# Surface law and generalised Young–Laplace condition for an InAs dot in GaAs

**Question.** An InAs quantum dot is bonded coherently into GaAs. Its interface is a membrane of zero thickness with residual tension $\tau_0$ and surface moduli $\lambda_s,\mu_s$.

(a) Derive the linearised surface stress and the interface condition from an energy.
(b) Derive both again from forces.
(c) Apply the result to a spherical dot.
(d) State what each route assumes.

## Conventions and result

The reference state is the undeformed GaAs lattice, with the dot strained to fit the cavity. The closed smooth interface $\Gamma$ and the displacement $u$ are referred to this state. The unit normal $n$ points from the dot ($-$) into the matrix ($+$), and $[\sigma]=\sigma^+-\sigma^-$.

With $P=I-n\otimes n$, define

$$\mathrm{grad}_s v=(\nabla v)P,\qquad \mathrm{div}_s v=\mathrm{tr}\,\mathrm{grad}_s v,\qquad \kappa=\mathrm{grad}_s n .$$

The tensor $\kappa$ is symmetric and tangential. On a sphere of radius $R$ it equals $P/R$. The surface displacement gradient and surface strain are

$$H=\mathrm{grad}_s u,\qquad e=\tfrac12\,(PH+H^TP).$$

$H$ keeps the gradient of the normal displacement, so $H^Tn$ need not vanish.

The surface stress $\sigma_s$ is of first Piola–Kirchhoff type: $\sigma_s m\,ds$ is the force across a reference line element $ds$ with in-surface unit conormal $m$. It satisfies $\sigma_s n=0$ and need not be symmetric. For a tensor $T$ with $Tn=0$, the vector $\mathrm{div}_s T$ is defined by $a\cdot\mathrm{div}_sT=\mathrm{div}_s(T^Ta)$ for every constant vector $a$. This gives the product rule

$$\mathrm{div}_s(T^Tv)=v\cdot\mathrm{div}_sT+T:\mathrm{grad}_sv. \tag{1}$$

The surface divergence theorem for a tangential field $q$ on a patch $A$ with rim $C$ reads $\oint_C q\cdot m\,ds=\int_A\mathrm{div}_sq\,dA$. On a closed surface the right-hand side is zero.

The bulk is linear elastic, with $\sigma=\mathbb C:(\varepsilon-\varepsilon^*)$. The misfit strain $\varepsilon^*$ is zero in GaAs. Bulk stress is kept to first order in $\nabla u$ and $\varepsilon^*$ together, so bulk tractions may be taken per unit reference area. The constants $\tau_0,\lambda_s,\mu_s$ are uniform on $\Gamma$, and body forces are absent.

The result to be derived is

$$\boxed{\sigma_s=\tau_0P+(\lambda_s+\tau_0)(\mathrm{tr}\,e)P+2(\mu_s-\tau_0)e+\tau_0H} \tag{2}$$

$$\boxed{[\sigma]n+\mathrm{div}_s\sigma_s=0} \tag{3}$$

with the normal part

$$\boxed{n\cdot[\sigma]n=\sigma_s:\kappa-\tau_0\,\mathrm{div}_s(H^Tn)} \tag{4}$$

## (a) First derivation: stationary energy

**Step 1: form of the interface energy.** The deformation maps tangent vectors of $\Gamma$ by $F=P+H$. A membrane energy $\psi$ per reference area that is unchanged by rigid rotation depends on $F$ through the surface Green strain

$$E=\tfrac12(F^TF-P)=e+\tfrac12H^TH.$$

For an isotropic surface, $\psi$ to second order is a combination of $1$, $\mathrm{tr}E$, $(\mathrm{tr}E)^2$ and $E:E$. The area ratio $J=\sqrt{\det(P+2E)}$, with the determinant taken on the tangent plane, can carry the linear term. The two remaining quadratic coefficients define $\lambda_s$ and $\mu_s$:

$$\psi=\gamma_0+\tau_0(J-1)+\tfrac12\lambda_s(\mathrm{tr}\,e)^2+\mu_s\,e:e. \tag{5}$$

Replacing $E$ by $e$ in the last two terms changes $\psi$ at third order.

**Step 2: area ratio to second order.** In two dimensions,

$$\det(P+2E)=1+2\,\mathrm{tr}E+4\det E,\qquad 2\det E=(\mathrm{tr}E)^2-E:E.$$

Expanding the square root gives

$$J=1+\mathrm{tr}E+\tfrac12(\mathrm{tr}E)^2-E:E+\dots$$

Since $\mathrm{tr}E=\mathrm{tr}\,e+\tfrac12H:H$,

$$J=1+\mathrm{tr}\,e+\tfrac12H:H+\tfrac12(\mathrm{tr}\,e)^2-e:e+\dots \tag{6}$$

**Step 3: surface stress.** The stress is defined by $d\psi=\sigma_s:dH$. Because $e$ is symmetric and tangential,

$$d(\mathrm{tr}\,e)=P:dH,\qquad d(e:e)=2e:dH,\qquad d(\tfrac12H:H)=H:dH.$$

Inserting (6) into (5) and differentiating yields

$$\sigma_s=\tau_0\left[P+H+(\mathrm{tr}\,e)P-2e\right]+\lambda_s(\mathrm{tr}\,e)P+2\mu_se.$$

Collecting terms gives (2).

**Step 4: interface condition.** The total energy is

$$\Pi=\int w\,dV+\int_\Gamma\psi\,dA,\qquad w=\tfrac12(\varepsilon-\varepsilon^*):\mathbb C:(\varepsilon-\varepsilon^*).$$

Let $v$ be a variation of $u$. It is continuous across $\Gamma$ because the interface is coherent, and it vanishes on the outer boundary, where $u$ is prescribed. The outward normal on $\Gamma$ is $n$ for the dot and $-n$ for the matrix, so

$$\delta\int w\,dV=-\int v\cdot\mathrm{div}\,\sigma\,dV-\int_\Gamma v\cdot[\sigma]n\,dA.$$

For the interface, (1) and the divergence theorem on the closed surface give

$$\delta\int_\Gamma\psi\,dA=\int_\Gamma\sigma_s:\mathrm{grad}_sv\,dA=-\int_\Gamma v\cdot\mathrm{div}_s\sigma_s\,dA.$$

The theorem applies because $\sigma_s^Tv$ is tangential: $n\cdot\sigma_s^Tv=v\cdot\sigma_sn=0$. Setting $\delta\Pi=0$ for arbitrary $v$ gives $\mathrm{div}\,\sigma=0$ in both solids and (3) on $\Gamma$.

**Step 5: normal part.** Putting $T=\sigma_s$ and $v=n$ in (1) gives

$$n\cdot\mathrm{div}_s\sigma_s=\mathrm{div}_s(\sigma_s^Tn)-\sigma_s:\kappa.$$

The terms of (2) in $P$ and $e$ are tangential, so $\sigma_s^Tn=\tau_0H^Tn$. Projecting (3) on $n$ then gives (4).

## (b) Second derivation: forces on a membrane patch

**Step 1: balance.** Take a patch $A$ of $\Gamma$ with rim $C$. The matrix pulls on it with $\sigma^+n\,dA$, the dot with $-\sigma^-n\,dA$, and the surrounding membrane with $\sigma_sm\,ds$. At rest,

$$\int_A[\sigma]n\,dA+\oint_C\sigma_sm\,ds=0.$$

For constant $a$, the theorem applied to $q=\sigma_s^Ta$ turns the rim integral into $\int_A\mathrm{div}_s\sigma_s\,dA$. The patch is arbitrary and the integrands are continuous, so (3) follows.

**Step 2: stress in the deformed membrane.** Primes mark quantities on the deformed surface. The Cauchy surface stress $s$ gives the rim force $s\,m'ds'$. A membrane carries neither transverse shear nor couples, so $s$ is tangential to the deformed surface, and moment balance makes it symmetric. An isotropic linear response about the tension $\tau_0$ is

$$s=\tau_0P'+\lambda_s(\mathrm{tr}\,e)P'+2\mu_s\,FeF^T. \tag{7}$$

The factors $F$ carry $e$ into the deformed tangent plane.

**Step 3: transfer of the rim element.** Let a tangent vector $c$ and the rim element $ds$ span a parallelogram of signed area $(m\cdot c)\,ds$. Its image has area $(m'\cdot Fc)\,ds'$, which is $J$ times larger. As $c$ is arbitrary, $F^Tm'ds'=J\,m\,ds$. The vector $m'$ lies in the deformed tangent plane, hence

$$m'ds'=J\,F(F^TF)^{-1}m\,ds .$$

Equating the two expressions for the rim force gives

$$\sigma_s=J\,s\,F(F^TF)^{-1}. \tag{8}$$

**Step 4: linearisation.** To first order in $H$,

$$J=1+\mathrm{tr}\,e,\qquad (F^TF)^{-1}=P-2e,\qquad F(F^TF)^{-1}=P+H-2e.$$

The projector $P'$ leaves $F(F^TF)^{-1}$ unchanged. The tension term of (7) therefore contributes

$$\tau_0(1+\mathrm{tr}\,e)(P+H-2e)=\tau_0\left[P+(\mathrm{tr}\,e)P+H-2e\right]$$

to first order. The elastic terms are already of first order and contribute $\lambda_s(\mathrm{tr}\,e)P+2\mu_se$. The sum is (2). The moduli of the Cauchy law (7) are thus the same constants as those in the energy (5).

**Step 5: components.** Split $\sigma_s=T+n\otimes q$, with $T=P\sigma_s$ and $q=\tau_0H^Tn$. Since $T^Tn=0$, (1) gives $n\cdot\mathrm{div}_sT=-T:\kappa$. The definition of the divergence gives

$$\mathrm{div}_s(n\otimes q)=(\mathrm{div}_sq)\,n+\kappa q.$$

The normal and tangential parts of (3) are therefore

$$n\cdot[\sigma]n=T:\kappa-\mathrm{div}_sq,\qquad P[\sigma]n+P\,\mathrm{div}_sT+\kappa q=0.$$

Because $(n\otimes q):\kappa=n\cdot\kappa q=0$, the first equation is (4).

On the deformed surface $s$ is tangential. With $t'$ the jump of traction per current area, the same argument gives $n'\cdot t'=s:\kappa'$. The pure contraction of stress with curvature thus holds for current quantities. In reference quantities, the tilt of the normal supplies the additional divergence in (4).

**Check of the tilt term.** Let $\lambda_s=\mu_s=0$ and $u=wn$ on a sphere of radius $R$. Then

$$T=\tau_0\left(1+\frac wR\right)P,\qquad q=\tau_0\,\mathrm{grad}_sw,$$

and (4) becomes

$$n\cdot[\sigma]n=\tau_0\left(\frac2R+\frac{2w}{R^2}-\Delta_sw\right),\qquad \Delta_s=\mathrm{div}_s\,\mathrm{grad}_s .$$

The energy is here $\tau_0$ times the area, up to a constant. For $w=\xi P_2(\cos\theta)$, with $P_2$ the Legendre polynomial, $\Delta_sP_2=-6P_2/R^2$. The law then predicts the second derivative of the area with respect to $\xi$ at $\xi=0$ as

$$\int_\Gamma\frac{8P_2^2}{R^2}\,dA=\frac{32\pi}{5}.$$

Direct differentiation of the area integral gives the same value. Without the tilt term the factor 8 would be 2.

## (c) Spherical dot

**Fields.** Take a sphere of radius $a$, isotropic solids, an unbounded matrix with $u\to0$ at infinity, and $\varepsilon^*=\epsilon_mI$ in the dot. Let $K_d$ be the bulk modulus of the dot and $G_m$ the shear modulus of the matrix. The regular radial solutions that match at $r=a$ are

$$u_r=\epsilon r\quad(r<a),\qquad u_r=\epsilon a^3/r^2\quad(r>a).$$

The radial stresses at the interface are

$$\sigma_{rr}^-=3K_d(\epsilon-\epsilon_m),\qquad \sigma_{rr}^+=-4G_m\epsilon.$$

**Interface.** Here $H=e=\epsilon P$, $\mathrm{tr}\,e=2\epsilon$ and $H^Tn=0$. Law (2) reduces to

$$\sigma_s=(\tau_0+K_s\epsilon)P,\qquad K_s=2(\lambda_s+\mu_s)+\tau_0.$$

With $P:\kappa=2/a$, (4) becomes

$$\sigma_{rr}^+-\sigma_{rr}^-=\frac2a(\tau_0+K_s\epsilon).$$

Inserting the radial stresses and solving for $\epsilon$ gives

$$\boxed{\epsilon=\frac{3K_d\epsilon_m-2\tau_0/a}{3K_d+4G_m+2K_s/a}} \tag{9}$$

For positive $\tau_0$, $K_s$ and $\epsilon_m$, the interface reduces the numerator and enlarges the denominator. It therefore lowers $\epsilon$ and makes $\sigma_{rr}^-$ more compressive. Both corrections scale as $1/a$, which is the size effect.

**Numbers for a model dot.** All parameters in this table are assumed, so the values that follow belong to the model.

| Assumed parameter | Value |
|---|---|
| radius $a$ | 5 nm |
| misfit strain $\epsilon_m$ | 0.07 |
| dot bulk modulus $K_d$ | 60 GPa |
| matrix shear modulus $G_m$ | 35 GPa |
| residual tension $\tau_0$ | 1 N/m |
| surface modulus $\lambda_s$ | 3 N/m |
| surface modulus $\mu_s$ | 2 N/m |

These give $K_s=$ 11.0 N/m.

| Quantity | With interface | With $\tau_0=\lambda_s=\mu_s=0$ |
|---|---|---|
| strain $\epsilon$ | 0.03761 | 0.03938 |
| dot stress $\sigma_{rr}^-$ | −5.83 GPa | −5.51 GPa |
| matrix stress $\sigma_{rr}^+$ | −5.27 GPa | −5.51 GPa |

The traction jump with the interface is 0.565 GPa. Without interface parameters the two radial stresses coincide.

The radial stress on each side of the interface is plotted against the dot radius $a$, with the misfit strain, bulk and surface parameters held at the assumed values in the table. The dot side is more compressive than the interface-free value of −5.51 GPa and the matrix side less so. The gap between them, which is the traction jump, narrows as the dot grows.

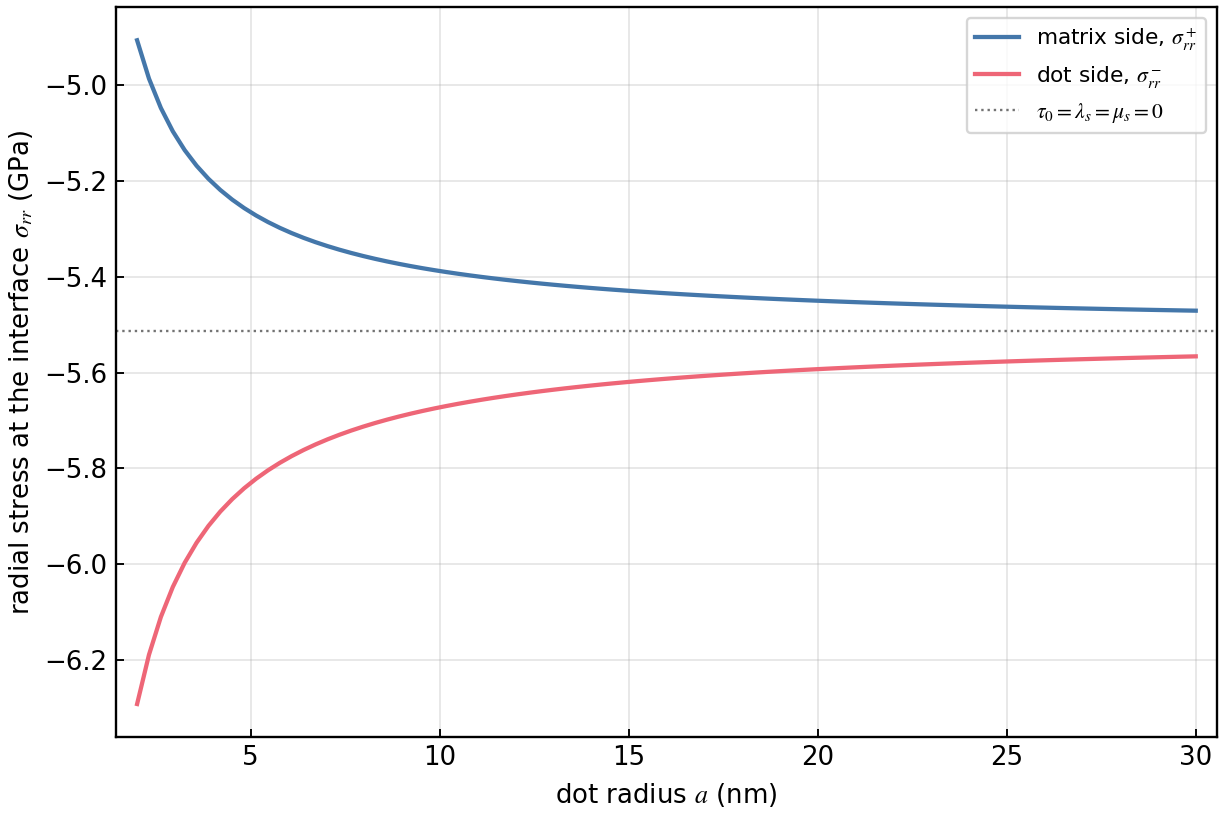

## (d) What each route assumes

**Shared premises.** Both routes take a coherent interface of zero thickness, an isotropic surface response, uniform surface constants, small displacement gradients and linear bulk elasticity. Both exclude bending stiffness and body forces.

**Energy route.** It assumes that stored energies exist for the bulk and the interface, and that the interface energy is invariant under rotation. Equilibrium enters as stationarity of $\Pi$ under variations that vanish on the outer boundary. The force balance (3) is then a consequence.

**Force route.** It assumes force and moment balance for each membrane patch and the linear Cauchy response (7). The balance (3) needs neither a stored energy nor a constitutive law. The form (2) follows from (7) and the geometry of the rim element.